# Wafer bow from unequal surface damage: what changes it, and by how much

## The question

A (001) silicon wafer of diameter 200 mm has been thinned to 100 µm by grinding its back. The front is undamaged, and the back carries a thin stressed layer that bows the wafer. **If one condition is changed, does the bow grow, shrink or reverse, and by what factor?**

We change in turn the thickness, the diameter, the depth polished off the back, the state of the front, the crystal orientation and the strength of the damage. For each, predict the answer before reading the calculation.

## Premises and conventions

- **Geometry.** The wafer is a disc of radius $R$ and uniform thickness $t\ll R$, flat in the absence of damage. The coordinate $z$ points from the mid-plane towards the front. Face 1, the front, lies at $z=t/2$, and face 2, the back, at $z=-t/2$.
- **Bow.** With $w(r)$ the displacement of the mid-plane along $z$, the signed bow is $b=w(R)-w(0)$ and its size is $B=|b|$. Positive $b$ means a concave front and a convex back.
- **Damage.** Each face has a laterally uniform layer, much thinner than $t$, with the elastic constants of the crystal. When the wafer is held flat with the undamaged crystal unstrained, the layer has an equibiaxial in-plane stress. Its integral over depth is the force per length $S_1$ or $S_2$, positive for tension.
- **Mechanics.** The wafer is a linearly elastic thin plate with small slopes, whose normals stay normal to the mid-plane. It is free: no chuck, no gravity and no temperature gradient act on it. In changes 1 to 5 the strains are taken as linear in the displacements; change 6 lifts that premise.

For the ground back we assume a compressive stress that decays with the depth $\zeta$ below the surface:

$$\sigma(\zeta)=-\sigma_0\exp(-\zeta/\lambda),\qquad S_2=-S_0,\qquad S_0=\sigma_0\lambda .$$

The assumed parameters are $\sigma_0$ = 20 MPa and $\lambda$ = 0.1 µm, so that $S_0$ = 2 N/m. All bows below belong to this model of the damage. The elastic constants of silicon are compiled values (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

## The bow formula

### Biaxial modulus

A (001) wafer has a fourfold axis along its normal and a (111) wafer a threefold one, so in both an equibiaxial stress produces an equibiaxial strain. Call it $\varepsilon$, and call the normal strain $\varepsilon_n$. Splitting the strain into a volume change and a shear gives the energy density

$$W=\tfrac12K(2\varepsilon+\varepsilon_n)^2+\tfrac23G(\varepsilon-\varepsilon_n)^2,\qquad K=\tfrac13(C_{11}+2C_{12}).$$

For (001) the shear is diagonal in the cube axes and $G=(C_{11}-C_{12})/2$. For (111) it is purely off-diagonal and $G=C_{44}$. The faces are free, so $\varepsilon_n$ takes the value that minimises $W$, namely $-2\varepsilon\,(K-\tfrac23G)/(K+\tfrac43G)$. This leaves $W=M\varepsilon^2$, with the biaxial modulus $M$ given by

$$\frac1M=\frac1{6G}+\frac{2}{9}\cdot\frac{1}{K}. \tag{1}$$

For an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$, equation (1) reduces to $M=E/(1-\nu)$. For (001) silicon it gives $M$ = 180 GPa.

### Curvature and bow

Bend the wafer into a shallow spherical cap, $w=\kappa r^2/2$. The in-plane strain is then $\varepsilon(z)=\varepsilon_0-\kappa z$, where $\varepsilon_0$ is the strain of the mid-plane. Each layer adds an energy per area $2S_i\varepsilon$, evaluated at its face; the factor 2 counts the two in-plane directions. Integrating $W$ through the thickness, the energy per area is, up to a constant,

$$u=Mt\varepsilon_0^2+\frac{Mt^3\kappa^2}{12}+2(S_1+S_2)\varepsilon_0-(S_1-S_2)\,t\kappa .$$

Its minimum lies at

$$\varepsilon_0=-\frac{S_1+S_2}{Mt},\qquad \kappa=\frac{6(S_1-S_2)}{Mt^2}. \tag{2}$$

The sum of the forces stretches or shrinks the wafer, and their difference bends it. With $b=\kappa R^2/2$,

$$b=\frac{3(S_1-S_2)R^2}{Mt^2}. \tag{3}$$

For an isotropic wafer this reads

$$B=\frac{3(1-\nu)\,|S_1-S_2|\,R^2}{Et^2}.$$

### The reference wafer

With $S_1=0$ and $S_2=-S_0$, the difference $S_1-S_2$ is positive. The compressed back relieves itself by expanding and becomes the convex side. Equations (2) and (3) give a radius of curvature of 150 m and a bow $b_0$ = 33.3 µm.

We placed the force at the face, whereas the centroid of the exponential profile lies at depth $\lambda$. Using the lever arm $t/2-\lambda$ instead of $t/2$ would lower the bow by the fraction $2\lambda/t$, here 0.20 %. We keep the force at the face throughout.

## Change 1: grind thinner

The wafer is ground to 80 µm, and the grinding leaves the same damage profile.

**Reasoning.** The layer's lever arm about the mid-plane is proportional to $t$, so the bending moment falls. The bending stiffness is proportional to $t^3$ and falls faster. The bow keeps its sign and grows as $t^{-2}$.

**Calculation.** The factor is the square of the old thickness over the new one, 1.56. The bow becomes 52.0 µm: taking off 20 % of the thickness adds 56 % to the bow.

## Change 2: use a larger wafer

The diameter is raised to 300 mm at the same thickness and damage.

**Reasoning.** The radius does not appear in equation (2), so the curvature stays the same. The larger wafer extends farther along the same sphere, and the height of its rim grows as $R^2$.

**Calculation.** The factor is 2.25 and the bow is 74.9 µm. Equation (3) contains the dimensions through the ratio $R/t$, so the larger wafer returns to $b_0$ at a thickness of 150 µm.

## Change 3: polish the back

A depth $\delta$ = 0.2 µm is polished off the back. We assume that polishing adds no damage and leaves the locked-in stress of the remaining material as it was.

**Reasoning.** Two effects compete. Removing stressed material lowers the force on the length scale $\lambda$, while thinning the wafer raises the bow on the length scale $t$. Since $\lambda\ll t$, the first wins. The remaining layer is still compressive, so the bow shrinks without reversing.

**Calculation.** Integrating the profile from $\delta$ inwards gives $S_2=-S_0\exp(-\delta/\lambda)$, and the thickness is $t-\delta$. Hence

$$\frac{b}{b_0}=\exp(-\delta/\lambda)\left(\frac{t}{t-\delta}\right)^2,\qquad \frac{\mathrm d\ln b}{\mathrm d\delta}=-\frac1\lambda+\frac2{t-\delta}. \tag{4}$$

The derivative is negative as long as $t-\delta>2\lambda$, which holds for a thin layer. The force is multiplied by 0.135 and the thinning contributes a factor 1.004, leaving a bow of 4.52 µm. Solving equation (4) for a target bow of 1 µm gives a removal of 0.351 µm.

## Change 4: damage the front as well

The front is given the same damage profile as the back, at unchanged wafer thickness.

**Reasoning.** The two layers push equally on opposite sides of the mid-plane, so their moments cancel. The wafer becomes flat although its total damage has doubled. Removing equal damage from both faces preserves this balance. Removing damage from one face destroys it, and the face that keeps more compression becomes convex.

**Calculation.** With $S_1=S_2=-S_0$, equation (2) gives $\kappa=0$ and a uniform expansion $\varepsilon_0$ = 2.22 × 10⁻⁷. Polishing the depth $\delta$ off each face multiplies both forces by $\exp(-\delta/\lambda)$, and the bow stays zero. Polishing the back alone gives

$$\frac{b}{b_0}=-\bigl[1-\exp(-\delta/\lambda)\bigr]\left(\frac{t}{t-\delta}\right)^2 .$$

For the depth used in change 3, the bow is −28.9 µm, now with a convex front. The same polishing step thus flattens the reference wafer and bows the balanced one.

Two consequences follow. A flat wafer need not be free of damage, because bow measures $S_1-S_2$. And if the faces start out unequal, taking the same force per length off each leaves $S_1-S_2$ unchanged, so it does not remove the bow.

## Change 5: change the orientation

The wafer is cut on (111), and we assume the same $S_0$.

**Reasoning.** The bulk modulus $K$ in equation (1) is the same for both cuts. The shear modulus rises from 50.9 GPa for (001) to 79.51 GPa for (111). A larger $G$ means a larger $M$, so the bow shrinks. It shrinks by less than the ratio of the shear moduli, because the term containing $K$ does not change.

**Calculation.** Equation (1) gives $M$ = 229 GPa. The bow is multiplied by 0.787 and becomes 26.2 µm.

## Change 6: damage the back more heavily

The stress amplitude $\sigma_0$ of the (001) wafer is multiplied by 5 at fixed $\lambda$.

**Reasoning.** Equation (3) predicts the same factor in the bow, giving 166 µm, which exceeds the thickness. However, a flat disc cannot become a cap without stretching its mid-plane. That strain is of order $(b/R)^2$, while the bending strain is of order $tb/R^2$. Their ratio is $b/t$, so stretching has to be included here. It costs energy, and the bow should grow less than proportionally.

**Calculation.** We use von Kármán plate theory and, as an approximation, minimise the energy over trial shapes of uniform curvature. All results with stretching below rest on this premise. With $x$ and $y$ along the cube axes, the trial shapes are

$$w=\tfrac12(\kappa+p)x^2+\tfrac12(\kappa-p)y^2+qxy ,$$

where $p$ and $q$ measure departures from a sphere. The Gaussian curvature is $\Gamma=\kappa^2-p^2-q^2$.

Write the additional mid-plane stresses as $\sigma_{xx}=\Phi_{yy}$, $\sigma_{yy}=\Phi_{xx}$ and $\sigma_{xy}=-\Phi_{xy}$, where subscripts on the Airy function $\Phi$ denote derivatives. Compatibility of the strains requires

$$s_{11}(\Phi_{xxxx}+\Phi_{yyyy})+(2s_{12}+s_{44})\,\Phi_{xxyy}=-\Gamma .$$

The compliances $s_{ij}$ are the entries of the inverse of the stiffness matrix $C_{ij}$. The solution with a traction-free rim is

$$\Phi=-\frac{E_m\Gamma}{64}(R^2-r^2)^2,\qquad \frac1{E_m}=\frac{6s_{11}+2s_{12}+s_{44}}{8},$$

with $E_m$ = 147 GPa for silicon. These stresses average to zero over the disc, so they couple neither to $\varepsilon_0$ nor to the uniform layer forces. Averaging their elastic energy over the disc and adding the bending terms gives the shape-dependent energy per area,

$$u=\frac{t^3}{12}\bigl[M\kappa^2+(C_{11}-C_{12})p^2+2C_{44}q^2\bigr]-(S_1-S_2)\,t\kappa+\frac{E_mtR^4\Gamma^2}{384}. \tag{5}$$

For the sphere, $p=q=0$. Setting $\partial u/\partial\kappa=0$ and writing $b_s=\kappa R^2/2$ for the bow with stretching, we find

$$b_s\left[1+\frac{E_m}{4M}\left(\frac{b_s}{t}\right)^2\right]=b, \tag{6}$$

where $b$ is the linear result (3). The bracket exceeds one, so stretching lowers the size of the bow and preserves its sign. Within this family of shapes, equation (3) holds when $E_mb_s^2/(4Mt^2)\ll1$. That quantity is 0.022 for the reference wafer and 0.32 for the heavily damaged one. The bow rises from 32.6 µm to 126 µm, a factor of 3.86 instead of 5.

### Stability of the sphere among the trial shapes

About the sphere, the coefficient of $p^2$ in equation (5) is

$$\frac{t^3(C_{11}-C_{12})}{12}-\frac{E_mtR^4\kappa^2}{192}.$$

The coefficient of $q^2$ has $2C_{44}$ in place of $C_{11}-C_{12}$. For silicon $2C_{44}$ is the larger, so the coefficient of $p^2$ vanishes first, at a bow of size

$$B_c=2t\sqrt{\frac{C_{11}-C_{12}}{E_m}} .$$

Beyond this point the energy (5) falls when the curvatures along the two cube axes become unequal, so the sphere is no longer a minimum among the trial shapes. For the reference dimensions, the uniform-curvature approximation gives $B_c$ = 166 µm, which by equations (3) and (6) is reached at $|S_1-S_2|$ = 15.6 N/m. This critical force scales as $t^3/R^2$, so the reference damage reaches it if the wafer is thinned to 50.4 µm.

How far does the bow fall below the linear prediction before the sphere loses its stability? The plot shows equations (3) and (6) against the factor that multiplies $\sigma_0$ at fixed $\lambda$, for the (001) wafer of diameter 200 mm and thickness 100 µm. The curves start together and then separate: at a factor of 7.8, $b_s$ reaches $B_c$ = 166 µm while the linear formula gives 260 µm, and beyond it the lower curve describes a sphere that is no longer a minimum among the trial shapes.

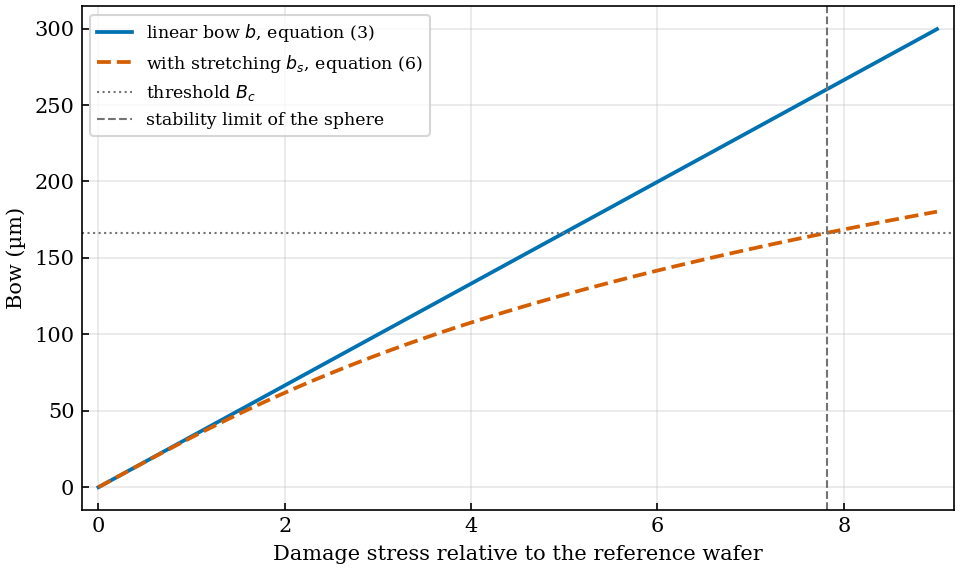

## The responses side by side

The last column uses equation (6), which was derived for (001) wafers in the uniform-curvature approximation. In that approximation, all (001) cases in the table have $|b_s|$ below their threshold $B_c$.

| Case | Linear bow $b$ (µm) | $b/b_0$ | With stretching, $b_s$ (µm) |
|---|---|---|---|
| Reference wafer | 33.3 | 1 | 32.6 |
| 1. Thickness 80 µm | 52.0 | 1.56 | 48.4 |
| 2. Diameter 300 mm | 74.9 | 2.25 | 68.4 |
| 3. Back polished by 0.2 µm | 4.52 | 0.136 | 4.52 |
| 4. Both faces equally damaged, or then equally polished | 0 | 0 | 0 |
| 4. Both faces equally damaged, then back polished by 0.2 µm | −28.9 | −0.868 | −28.4 |
| 5. (111) orientation | 26.2 | 0.787 | – |
| 6. Damage stress multiplied by 5 | 166 | 5 | 126 |